# Letting the transition dipole vary under a Gaussian–Airy continuum

**The assumption.** I test the Condon step, a transition dipole independent of bond length, in the bound-free profile of a heavy diatomic. My model has the reduced mass $m$ of IBr, one vibrational coordinate $x$ (bond extension), and the ground state

$$\psi_0(x)=(2\pi s^2)^{-1/4}e^{-x^2/4s^2},$$

so $s^2$ is the variance of $|\psi_0|^2$. The upper potential is $-Fx$ for all $x$, with $F>0$. I measure $E$ from its value at $x=0$ and leave the photon-frequency prefactor out of the profile.

**Where it enters.** With

$$l=\left(\frac{\hbar^2}{2mF}\right)^{1/3},\qquad b=\frac{s^2}{l^2},\qquad y=-\frac{E}{Fl},$$

the energy-normalised upper states are $\psi_E=\mathrm{Ai}(y-x/l)/(l\sqrt F)$. The amplitude I need is $\langle\psi_E|\mu(x)|\psi_0\rangle$. If $\mu(x)=\mu_0$, the dipole comes out of the integral, and what remains is a Gaussian average of an Airy function. Put $u=x/l$ and $G(u)=e^{-u^2/4b}/\sqrt{4\pi b}$. In the Fourier integral of $\mathrm{Ai}$, $G$ contributes a factor $e^{-bq^2}$; the shift $q=p-ib$ completes the cube and gives

$$f(y)\equiv\int G(u)\,\mathrm{Ai}(y-u)\,du=e^{by+2b^3/3}\,\mathrm{Ai}(y+b^2).$$

The profile per unit $y$, divided by $\mu_0^2$, is therefore

$$P_0(y)=\sqrt{8\pi b}\;e^{2by+4b^3/3}\,\mathrm{Ai}^2(y+b^2),$$

with unit area. For $b\to\infty$ at fixed $y/\sqrt b$, I use $\mathrm{Ai}(w)\simeq e^{-2w^{3/2}/3}/(2\sqrt\pi\,w^{1/4})$ with $w=y+b^2$ and

$$w^{3/2}=b^3+\tfrac32 by+\frac{3y^2}{8b}+\dots$$

The terms in $b^3$ and $by$ cancel, leaving the reflection Gaussian $e^{-y^2/2b}/\sqrt{2\pi b}$.

**Dropping it.** Now I take $\mu(x)=\mu_0(1+cx)$. The new integral contains $uG=-2b\,G'$, so one integration by parts gives the amplitude $f-2bcl\,f'$ and

$$P_c(y)=\sqrt{8\pi b}\,\left(f-2bcl\,f'\right)^2 .$$

To first order in $c$,

$$P_c\simeq P_0-2bcl\,P_0'\simeq P_0(y-2bcl).$$

The first correction is a rigid translation, for any $b$. In energy it is

$$\Delta E=-2cFs^2 .$$

The sign makes sense to me: a dipole that grows with $x$ favours longer bonds, where the upper potential is lower.

**What first order leaves out of the mean.** For constant dipole the mean of $E$ is $\langle\psi_0|H|\psi_0\rangle$, with $H$ the upper-state Hamiltonian. The linear potential averages to zero, leaving the kinetic energy $T_0=\hbar^2/(8ms^2)$. With the slope, I evaluate the same mean in the state $(1+cx)\psi_0$, whose squared norm is $1+c^2s^2$:

$$\langle E\rangle=\frac{T_0(1+3c^2s^2)-2cFs^2}{1+c^2s^2}=T_0-2cFs^2+\frac{2c^2s^2\,(T_0+cFs^2)}{1+c^2s^2}.$$

The last term is the remainder beyond the rigid shift.

**Size in the IBr model.** I use masses of 126.904 and 79.904 amu. The other parameters are assumed: a ground-state vibrational wavenumber of 270 cm⁻¹, a force $F$ of 2.5 eV/Å and a dipole slope $c$ of 1.0 Å⁻¹. For a harmonic ground state of angular frequency $\omega$, $s^2=\hbar/(2m\omega)$.

| Quantity | Value |
|---|---|
| $s$ | 0.0357 Å |
| $l$ | 0.0257 Å |
| $b$ | 1.92 |
| Reflection standard deviation $Fs$ | 89.2 meV |
| Kinetic offset $T_0$ | 8.37 meV |
| Dipole shift $-2cFs^2$ | −6.37 meV |
| Remainder in the mean | 0.029 meV |

The shift is 7.1% of the reflection standard deviation. On the flanks I compare $P_c/(1+c^2s^2)$, which has unit area, with $P_0$. At $E=-Fs$ the slope raises the profile by 7.5%; at $E=+Fs$ it lowers it by 6.1%.

The plot below shows the unit-area profiles against $E$ for the same masses, vibrational wavenumber and force, but with the slope exaggerated to $c=$ 5.0 Å⁻¹ to make the shift visible. The full sloped-dipole profile lies to the low-energy side of the constant-dipole one and stays close to the copy of the latter translated by $-2cFs^2$, even at this slope.

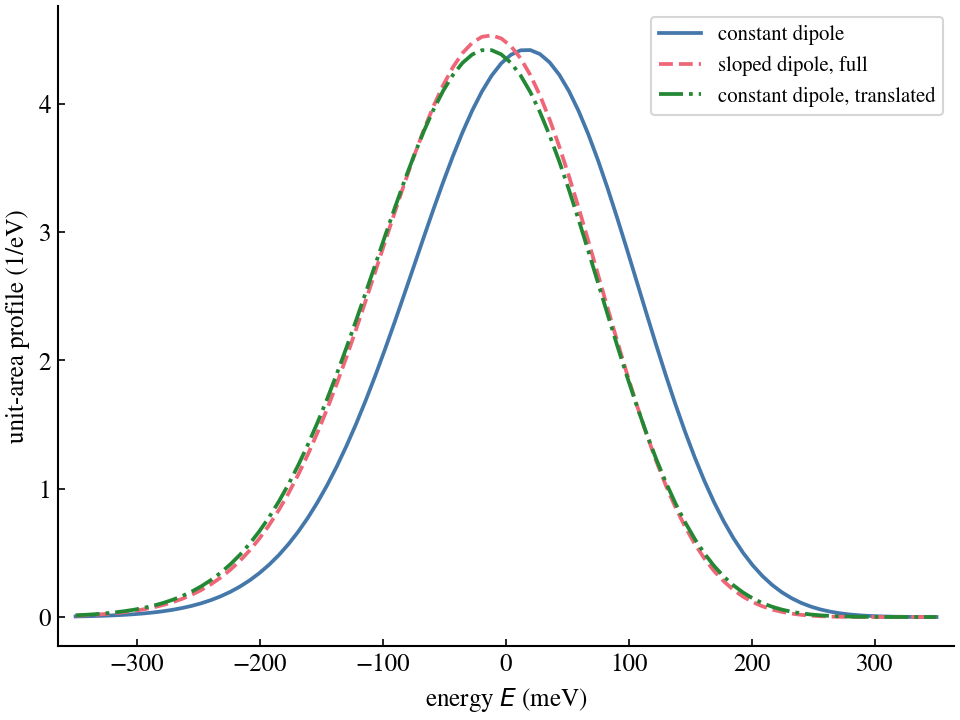

**The heavy-mass limit.** I hold $F$, $c$ and the ground-state force constant $k=m\omega^2$ fixed and let $m$ grow. Then $s^2\propto m^{-1/2}$ and $b\propto m^{1/6}$, so the constant-dipole profile approaches the reflection Gaussian. The dipole shift falls as $m^{-1/2}$ and the width $Fs$ as $m^{-1/4}$, so the correction fades relative to the width. But $T_0=\hbar\omega/4$ also falls as $m^{-1/2}$, and

$$\frac{2cFs^2}{T_0}=\frac{4cF}{k}$$

contains no mass. Here the ratio is 0.761. At a slope of $k/(4F)$, or 1.31 Å⁻¹, the first-order dipole shift cancels the kinetic offset in the mean. So when I correct the reflection mean for $T_0$ in this model, I must also keep the dipole slope: a larger mass does not make it the smaller of the two.